Dear Marta,

When your n-type layer and its p-type substrate exchange dopants at high temperature, the metallurgical junction leaves the original interface and moves into the more lightly doped side. For equal diffusivities its position is

$$x_j = 2\sqrt{Dt}\;\mathrm{erfc}^{-1}\!\left(\frac{2C_e}{C_s+C_e}\right),$$

with $x$ counted from the original interface and positive into the layer. Below I first set out a derivation that loses the factor 2 in the argument and sends the junction the wrong way. Then I find the fault, mend it and work out what it costs for your wafer.

## Premises and conventions

The layer fills $x>0$ and starts with a uniform donor concentration $C_e$. The substrate fills $x<0$ and starts with a uniform acceptor concentration $C_s$. At $t=0$ the layer is complete and the interface is abrupt. Both dopants then diffuse independently with the same constant diffusivity $D$, without segregation at the interface. The layer surface and the back of the wafer are taken as infinitely distant; a later section brings the layer surface back. The metallurgical junction is the plane where donor and acceptor concentrations are equal.

I use the length $\ell = 2\sqrt{Dt}$, the scaled position $u=x/\ell$ and

$$\mathrm{erfc}(u)=\frac{2}{\sqrt\pi}\int_u^\infty e^{-v^2}\,dv = 1-\mathrm{erf}(u).$$

This function falls steadily from 2 at $u\to-\infty$ through 1 at $u=0$ to 0 at $u\to\infty$. Its inverse therefore takes any argument between 0 and 2 and is negative for arguments above 1.

The numbers are for a model of your wafer: $C_e$ = 10¹⁶ cm⁻³, $C_s$ = 10¹⁵ cm⁻³, and a time of 3600 s at 1100 °C. The temperature enters through $D$, for which I assume 1.5 × 10⁻¹³ cm²/s for both dopants. This gives $\ell$ = 465 nm. Lengths computed from it belong to the model.

## A wrong attempt

**This derivation contains an error, and its result is wrong.**

The two profiles are

$$N_D=\frac{C_e}{2}\,\mathrm{erfc}(-u),\qquad N_A=\frac{C_s}{2}\,\mathrm{erfc}(u).$$

Equating them at the junction gives

$$C_e\,\mathrm{erfc}(-u)=C_s\,\mathrm{erfc}(u). \tag{W1}$$

To leave one unknown function, reverse the sign of the argument:

$$\mathrm{erfc}(-u)=1-\mathrm{erfc}(u). \tag{W2}$$

Inserting this and collecting terms gives

$$C_e=(C_s+C_e)\,\mathrm{erfc}(u), \tag{W3}$$

and hence

$$x_w=2\sqrt{Dt}\;\mathrm{erfc}^{-1}\!\left(\frac{C_e}{C_s+C_e}\right). \tag{W4}$$

For your dopings the argument is 0.909, so $u_w$ = 0.0807 and $x_w$ = 37.5 nm. The positive sign would put the junction inside the layer, on the heavily doped side.

## The symptom

Look at the original interface. There $u=0$ and $\mathrm{erfc}(0)=1$, so each dopant stands at half its starting concentration. The net doping is

$$N_D-N_A=\frac{C_e-C_s}{2}\qquad\text{at }x=0,$$

which is 4.50 × 10¹⁵ cm⁻³ for your wafer. It is positive, so the interface plane has become n-type. Deep in the substrate the material is still p-type. The net doping is continuous, so it must pass through zero somewhere at $x<0$. Towards the layer, donors increase and acceptors decrease, so there is no second zero at $x>0$. The result $x_w>0$ contradicts this.

Equal dopings give a second test, which needs no numbers from your wafer. If $C_e=C_s$, reflection in the plane $x=0$ exchanges the donor and acceptor profiles. The junction must then stay at $x=0$. Formula (W4) instead gives $u=\mathrm{erfc}^{-1}(1/2)$ = 0.477, a displacement with nothing to choose its direction.

The argument in (W4) lies between 0 and 1 for every pair of positive concentrations. The formula therefore sends the junction into the layer whichever side is more heavily doped.

## The faulty line

The profiles and the junction condition (W1) are sound. The fault is in (W2). At $u=0$ that line reads $1=0$.

The error function is odd, $\mathrm{erf}(-u)=-\mathrm{erf}(u)$, so

$$\mathrm{erfc}(-u)=1+\mathrm{erf}(u)=2-\mathrm{erfc}(u).$$

The number on the right is 2 because the complementary error function runs from 2 to 0. The slip replaced this 2 by 1, and the loss passed unchanged into the argument of the inverse function.

## The mended derivation

I start from the diffusion equation so that the factors in the profiles are also accounted for. A thin sheet of dopant placed at $s$ spreads into a normalized Gaussian. Summing over all the donor sheets in the layer gives

$$N_D(x,t)=C_e\int_0^\infty \frac{e^{-(x-s)^2/(4Dt)}}{\sqrt{4\pi Dt}}\,ds .$$

With $v=(s-x)/\ell$ and $\sqrt{4\pi Dt}=\sqrt\pi\,\ell$, this becomes

$$N_D=\frac{C_e}{\sqrt\pi}\int_{-u}^{\infty}e^{-v^2}\,dv=\frac{C_e}{2}\,\mathrm{erfc}(-u).$$

The acceptor sheets occupy $s<0$. The same substitution gives

$$N_A=\frac{C_s}{\sqrt\pi}\int_{-\infty}^{-u}e^{-v^2}\,dv=\frac{C_s}{2}\,\mathrm{erfc}(u).$$

Now use the correct reflection rule in the net doping:

$$N_D-N_A=\frac{C_e}{2}\bigl[2-\mathrm{erfc}(u)\bigr]-\frac{C_s}{2}\,\mathrm{erfc}(u)
=C_e-\frac{C_e+C_s}{2}\,\mathrm{erfc}(u). \tag{1}$$

Both ends come out right: the expression tends to $C_e$ deep in the layer and to $-C_s$ deep in the substrate. Setting it to zero gives

$$\mathrm{erfc}(u_j)=\frac{2C_e}{C_s+C_e},\qquad x_j=2\sqrt{Dt}\;\mathrm{erfc}^{-1}\!\left(\frac{2C_e}{C_s+C_e}\right). \tag{2}$$

The argument lies between 0 and 2, so a solution exists, and the steady fall of $\mathrm{erfc}$ makes it unique.

The direction is easiest to read from the equivalent form

$$\mathrm{erf}(u_j)=\frac{C_s-C_e}{C_s+C_e}. \tag{3}$$

If the layer is more heavily doped, the right side is negative and the junction enters the substrate. If the substrate is more heavily doped, the junction enters the layer. Exchanging the two concentrations reverses the sign of $u_j$ and keeps its magnitude, as reflection requires.

The table compares the scaled positions from (2) and (W4).

| $C_e/C_s$ | Correct $u_j$ | Wrong $u_w$ |
|---|---:|---:|
| 1/10 | 0.944 | 1.20 |
| 1 | 0 | 0.477 |
| 10 | −0.944 | 0.0807 |

The correct column is antisymmetric about equal doping. The wrong column stays positive throughout.

Equation (1) also shows what you would find at the plane named by the wrong formula. There $\mathrm{erfc}(u_w)=C_e/(C_s+C_e)$, so the net doping is

$$C_e-\frac{C_e+C_s}{2}\,\frac{C_e}{C_s+C_e}=\frac{C_e}{2}.$$

The supposed junction is n-type at half the original layer doping, whatever the substrate doping.

## The size of the error for your wafer

The correct argument is 1.82. It exceeds 1, and (2) gives $u_j$ = −0.944 and $x_j$ = −439 nm. The junction therefore moves 439 nm into the substrate. The wrong formula places it 37.5 nm inside the layer. The two planes are

$$x_w-x_j=2\sqrt{Dt}\,(u_w-u_j)$$

apart, which is 476 nm.

The junction condition $N_D=N_A$ is drawn here for your wafer, with both profiles against $x$ for $C_e$ = 10¹⁶ cm⁻³, $C_s$ = 10¹⁵ cm⁻³, $D$ = 1.5 × 10⁻¹³ cm²/s and $t$ = 3600 s. The curves cross inside the substrate, at the plane $x_j$ given by (2). At the plane $x_w$ given by (W4), the donors still lie well above the acceptors.

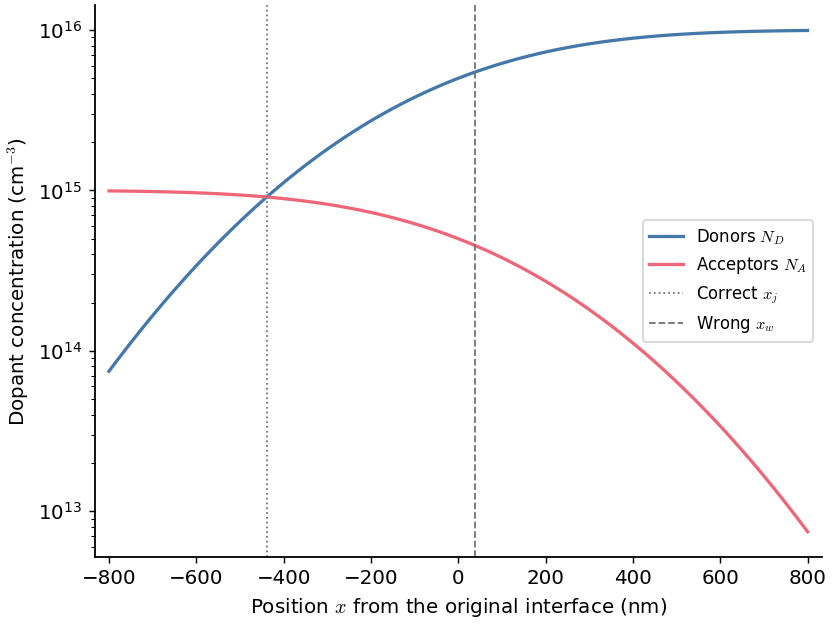

For a layer with a given thickness $d$ of 1000 nm, the n-type region reaches from the surface to the junction and has thickness $d-x_j$. The correct value is 1440 nm; the wrong formula gives 962 nm. The first is thicker than the deposited layer, the second thinner.

Part of the error does not depend on my assumed diffusivity. The ratio

$$\frac{x_w}{x_j}=\frac{u_w}{u_j}$$

contains neither $D$ nor $t$. For your two dopings it is −0.0855. A longer time enlarges both displacements as $\sqrt t$ and leaves their ratio and their opposite signs unchanged.

The slip would do more damage if you used a junction measurement to determine $D$. Suppose you measured the displacement $|x_j|$, discarded its sign and inserted it into (W4). You would obtain

$$D_w=\frac{x_j^2}{4t\,u_w^2}=D\left(\frac{u_j}{u_w}\right)^2 .$$

The inferred diffusivity would be 137 times the true one. Keeping the sign exposes the fault before that happens: (W4) has no solution for a junction displaced into the substrate.

## Bringing the surface back

Formula (2) assumed a distant surface, so let me check that premise for the same layer thickness. Suppose that no dopant crosses the surface at $x=d$. Reflecting the starting profile in that plane satisfies this condition: the extended problem has net doping $C_e$ for $0<x<2d$ and $-C_s$ outside. With $\delta=d/\ell$, its solution is

$$N_D-N_A=-C_s+\frac{C_e+C_s}{2}\bigl[\mathrm{erf}(u)+\mathrm{erf}(2\delta-u)\bigr].$$

It is even about $u=\delta$, so its slope vanishes at the surface. Setting the net doping to zero gives

$$\mathrm{erf}(u)=\frac{C_s-C_e}{C_s+C_e}+\mathrm{erfc}(2\delta-u).$$

The last term is the surface correction to (3). To first order in that term, with the derivative $\mathrm{erf}'(u)=2e^{-u^2}/\sqrt\pi$, the junction shifts towards the layer by

$$\Delta x=\ell\,\frac{\sqrt\pi}{2}\,e^{u_j^2}\,\mathrm{erfc}(2\delta-u_j).$$

For your wafer in this model, $\Delta x$ is 1.2 × 10⁻¹⁰ nm. This is less than a thousandth of a nanometre, so the sealed surface does not account for the discrepancy between (2) and (W4). The missing factor 2 does.

Yours,

Jonas